Chemical shrink of a resist opening: the diffusion law for the added wall thickness

A developed resist pattern that still contains acid is covered with a coating and baked. Acid diffuses from the resist wall into the coating and makes it insoluble where the concentration is high enough. A rinse removes the rest of the coating, and the layer left on the wall narrows the opening. I want the thickness δ of that layer as a function of the bake time. I derive it for a flat wall, and then work out what changes when the wall is bent into a round contact hole.

1. Premises

P1. Geometry. The wall is the fixed plane x = 0. Resist fills x < 0 and coating fills x > 0. I take both to be thick in the sense that each extends to infinity, and nothing varies along the wall.

P2. Initial state. The number of acid molecules per unit volume is c(x, t). When the bake starts, at t = 0, it has the uniform value c₀ in the resist and is zero in the coating. It remains bounded during the bake.

P3. Transport. The acid flux, counted positive toward +x, obeys Fick's law, J = −D ∂c/∂x. The diffusivity D is the same in resist and coating. It is independent of c and is unchanged when the coating becomes insoluble. The temperature is constant during the bake, and the acid does not move before or after it.

P4. No loss. Acid is neither made, consumed nor trapped. The interface has no barrier and the acid has no preference for either side, so c and J are both continuous at x = 0.

P5. Threshold. An element of coating becomes insoluble as soon as its acid concentration exceeds a fixed value c* > 0, and it stays insoluble. The rinse removes all other coating and leaves the dimensions of the resist and of the insoluble layer unchanged.

I use the complementary error function in the convention

erfc(z) = (2/√π) ∫ exp(−u²) du, with u running from z to ∞.

Its derivative is −(2/√π) exp(−z²), so it falls strictly, from 2 at z = −∞ through 1 at z = 0 to 0 at z = +∞. It therefore has an inverse, erfcinv, on the interval from 0 to 2, and this inverse is positive for arguments between 0 and 1. I define the diffusion length as ℓ = √(Dt).

2. The equation for the acid

I take a slab of unit area between x = a and x = b. By P4 its acid content changes by what flows in at a minus what flows out at b:

d/dt ∫ c dx = J(a, t) − J(b, t), with x running from a to b.

This holds for every slab, so ∂c/∂t = −∂J/∂x. Inserting Fick's law with constant D gives

∂c/∂t = D ∂²c/∂x².   (1)

The balance also holds for slabs that straddle the interface. Because D is the same on both sides and c and J are continuous there, the interface adds no source and no separate condition. Equation (1) thus applies on the whole line, and the wall enters through the initial data:

c(x, 0) = c₀ for x < 0, and c(x, 0) = 0 for x > 0.   (2)

I will use the uniqueness theorem for the diffusion equation: on the whole line or the whole plane, bounded and piecewise continuous initial data determine a single bounded solution. P2 supplies these conditions.

3. Reduction to one variable

For any λ > 0, the function c(λx, λ²t) also satisfies (1), since each side acquires a factor λ². It satisfies (2) as well, since stretching the axis leaves a step at the origin unchanged. By uniqueness it is the same function as c(x, t). The concentration therefore depends on x and t through the ratio x/√t, and I write

c = c₀ f(η), with η = x/(2√(Dt)).

The derivatives of η are ∂η/∂t = −η/(2t) and ∂η/∂x = 1/(2√(Dt)). With primes for derivatives with respect to η, the chain rule gives

∂c/∂t = −c₀ η f′/(2t),

D ∂²c/∂x² = c₀ f″/(4t).

I equate the two and multiply by 4t/c₀:

f″ = −2η f′.   (3)

As t → 0 at fixed x, η tends to −∞ in the resist and to +∞ in the coating. The initial data (2) thus become the boundary conditions f(−∞) = 1 and f(+∞) = 0.

4. The concentration profile

Equation (3) says that the derivative of f′ exp(η²) vanishes, so f′ is a constant times exp(−η²). A second integration gives

f = A erfc(η) + B.

The condition at +∞ requires B = 0. The condition at −∞ then requires A = 1/2. I call the resulting planar profile cₚ:

cₚ(x, t) = (c₀/2) erfc(x/(2√(Dt))).   (4)

For later use I record its two first derivatives:

∂cₚ/∂x = −c₀ exp(−η²)/(2√(πDt)),   (5)

∂cₚ/∂t = c₀ η exp(−η²)/(2√π t).   (6)

By (5) the profile falls strictly with x. By (6) the concentration rises with time at each point of the coating, where η > 0, and falls at each point of the resist. At the interface η = 0, and the concentration stays at c₀/2 for all t > 0.

A second route to (4) will carry over to the round hole. A unit amount of acid per unit area, released at x′, spreads according to the Gaussian solution of (1),

G(x − x′, t) = exp(−(x − x′)²/(4Dt))/√(4πDt).

Since (1) is linear, I add the contributions of all starting points in the resist by integrating c₀G over x′ from −∞ to 0. The substitution u = (x − x′)/(2√(Dt)) turns this into c₀/√π times the integral of exp(−u²) from η to ∞, which is (4) again.

I also check the acid balance. From (5), the flux through the interface is J(0, t) = (c₀/2)√(D/(πt)). Its time integral from 0 to t is c₀√(Dt/π). The acid held in the coating per unit area is the integral of (4) over x > 0, which is c₀ℓ times the integral of erfc(η) from 0 to ∞. Integration by parts turns the latter into the integral of (2/√π) η exp(−η²), whose value is 1/√π. The coating thus holds c₀√(Dt/π), the same amount that crossed the interface.

5. From the profile to the added thickness

P5 makes insolubility depend on the highest concentration that an element has met during the bake. By (6), this highest value in the coating is the one at the end of the bake. From here on t denotes the bake time, and the insoluble region is the set of x > 0 where cₚ(x, t) > c*.

By (5), the concentration in the coating falls strictly from c₀/2 at the wall to zero at infinity. If c* ≥ c₀/2, no point of the coating exceeds the threshold, and a flat wall gains no layer however long the bake lasts. If c* < c₀/2, the profile crosses the threshold at a single position x = δ, and the insoluble region is one layer, 0 < x < δ, attached to the wall. Its edge satisfies

(c₀/2) erfc(δ/(2√(Dt))) = c*.

I divide by c₀/2 and apply the inverse function:

δ = 2√(Dt) erfcinv(2c*/c₀), for 0 < c* < c₀/2.   (7)

This is the shrink law under P1 to P5. I abbreviate z = erfcinv(2c*/c₀), so that δ = 2zℓ. For an opening of initial width W₀, treating each of two opposite walls as an isolated flat wall gives the final width

W = W₀ − 2δ.   (8)

6. Consequences of the law

Time. The number z is fixed by the ratio c*/c₀ and does not depend on t. The thickness therefore grows as √t, and doubling it takes four times the bake time.

Acid level. I write q = c*/c₀ and differentiate erfc(z) = 2q. This gives −(2/√π) exp(−z²) dz = 2 dq, so dz/dq = −√π exp(z²). At fixed c*, a change of c₀ gives dq = −q d(ln c₀). Using 2q = erfc(z) once more, I obtain

∂δ/∂(ln c₀) = √π ℓ exp(z²) erfc(z).   (9)

Shifting the variable in the definition of erfc by u = z + v shows that exp(z²) erfc(z) is 2/√π times the integral of exp(−v² − 2zv) over v from 0 to ∞. This equals 1 at z = 0 and decreases as z grows. The sensitivity (9) is thus positive and below √π ℓ, and at fixed ℓ it is smaller for a lower threshold ratio.

Temperature. Here I add a premise: D is proportional to exp(−Eₐ/(kT)), where Eₐ is a constant activation energy, k is Boltzmann's constant and T is the absolute bake temperature, while c₀ and c* do not depend on T. Then d(ln D)/dT = Eₐ/(kT²). Since δ is proportional to √D,

∂δ/∂T = δ Eₐ/(2kT²).   (10)

7. The round hole

To apply (7) to a contact hole I need the effect of the wall's curvature. I replace P1 by an isolated circular hole of radius R = W₀/2, filled with coating and surrounded by resist that extends to infinity. Nothing varies along the axis. I keep P2 to P5, with Fick's law in its vector form, and I keep c* < c₀/2. The distance from the axis is r, and the depth into the coating is x = R − r.

In the plane, the spreading solution is the product of two one-dimensional Gaussians, exp(−ρ²/(4Dt))/(4πDt), where ρ is the distance from the source. The concentration at a point is c₀ times the integral of this kernel over the resist. I evaluate it in polar coordinates centred on a point inside the hole, with the angle θ measured from the outward radial direction. A ray at angle θ meets the wall after a distance s given by s² + 2rs cos θ + r² = R². The positive root is

s(θ) = √(R² − r² sin²θ) − r cos θ.

Beyond this distance the ray lies in resist. Integrating the kernel with the weight ρ dρ from s to ∞ gives exp(−s²/(4Dt))/(2π). Since s is even in θ, the concentration in the hole is

cₕ(r, t) = (c₀/π) ∫ exp(−s(θ)²/(4Dt)) dθ, with θ running from 0 to π.   (11)

The integrand increases with t, so the end of the bake again decides which points are insoluble.

To find how cₕ varies with r, I write it as c₀ minus c₀ times the integral of the kernel over the hole, and differentiate. The divergence theorem converts the result into an integral around the wall, with φ the angle seen from the axis:

∂cₕ/∂r = (c₀R/(4πDt)) ∫ cos φ exp(−(R² + r² − 2rR cos φ)/(4Dt)) dφ, with φ running from 0 to 2π.

For r > 0, each angle with positive cos φ carries more weight than its partner π − φ. The derivative is therefore positive, and the concentration is lowest on the axis. There s = R for every θ, so

cₕ(0, t) = c₀ exp(−R²/(4Dt)).   (12)

The hole stays open as long as this is below c*, that is, for bake times shorter than the closing time

t₁ = R²/(4D ln(c₀/c*)).   (13)

Next I compare with the flat wall. For a point at depth x, I draw the tangent at the nearest point of the wall. The half-plane beyond the tangent lies in the resist and by itself contributes cₚ(x, t). The resist between the tangent and the circle adds a positive amount, so cₕ > cₚ at equal depth. In particular, cₕ exceeds c₀/2, and hence c*, at the wall. For t < t₁ there is then a single depth δₕ at which

cₕ(R − δₕ, t) = c*,   (14)

and it satisfies δₕ > δ. The flat-wall law (7) is a lower bound on the thickness added in a round hole.

8. The first curvature correction

For a radially symmetric profile the diffusion equation is ∂c/∂t = D(∂²c/∂r² + (1/r) ∂c/∂r). In terms of x = R − r it reads

∂c/∂t = D ∂²c/∂x² − (D/(R − x)) ∂c/∂x.

At depths of order ℓ, the last term is of order ℓ/R relative to the one before it. I expand in this ratio, writing c = cₚ + c₁ + …, and at first order I can replace R − x by R. The correction obeys

∂c₁/∂t − D ∂²c₁/∂x² = −(D/R) ∂cₚ/∂x,

with c₁ = 0 at t = 0. The function g = ∂cₚ/∂x satisfies (1), because it is a derivative of a solution. Applying ∂/∂t − D ∂²/∂x² to the product tg therefore leaves g. It follows, with (5), that

c₁ = −(Dt/R) ∂cₚ/∂x = c₀ ℓ exp(−η²)/(2√π R).

This vanishes as t → 0, as required. I now put δₕ = δ + Δ in the threshold condition and keep first-order terms. Since cₚ(δ, t) = c*, what remains is Δ ∂cₚ/∂x + c₁ = 0, so Δ = Dt/R. To first order in ℓ/R, at fixed c*/c₀,

δₕ ≈ δ + Dt/R.   (15)

The curvature term does not depend on the threshold.

9. Numerical illustration

I take a contact hole of diameter W₀ = 100 nm in an ArF resist, with a mixing bake at 110 °C, or T = 383.15 K. I describe it by a model with four assumed parameters: a diffusivity D = 0.5 nm²/s at that temperature, a bake time t = 60 s, a threshold ratio c*/c₀ = 0.1, and an activation energy Eₐ = 1 eV. The results belong to this model.

The diffusion length is ℓ = 5.48 nm. The threshold ratio is below 1/2, so (7) applies, with z = erfcinv(0.20) = 0.9062. The flat-wall thickness is

δ = 2zℓ = 9.93 nm,

and (8) gives a final diameter of 80.1 nm. By (9), the sensitivity of this thickness to the acid level is ∂δ/∂(ln c₀) = 4.41 nm. By (10), its sensitivity to the bake temperature is 0.392 nm per kelvin.

For the round hole, R = 50 nm and the expansion parameter is ℓ/R = 0.110. The closing time (13) is 543 s, longer than the bake, so the hole stays open; by (12), the concentration on its axis at the end of the bake is 9.0 × 10⁻¹⁰ times c₀. The curvature term is Dt/R = 0.60 nm, and (15) gives a thickness of 10.53 nm. Solving (14) numerically with the full integral (11) gives δₕ = 10.60 nm, which is above the flat-wall value, as section 7 requires.

The bake time t is varied in the plot, which shows the three thicknesses at fixed R = 50 nm, D = 0.5 nm²/s and c*/c₀ = 0.1. The flat-wall thickness δ grows as √t, and the round-hole thickness δₕ lies above it by a margin that widens with time. The first-order result (15) accounts for most of this margin: it nearly coincides with δₕ at the marked bake of 60 s and falls slightly below it for longer bakes, as ℓ/R grows.

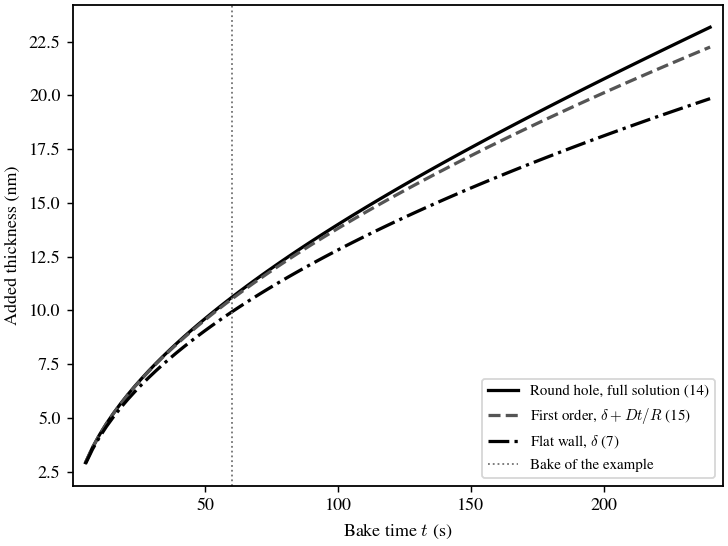

The model hole therefore shrinks from 100 nm to W₀ − 2δₕ = 78.8 nm. The flat-wall law (7) accounts for 19.9 nm of this reduction in diameter, and the curvature of the wall for the remaining 1.4 nm.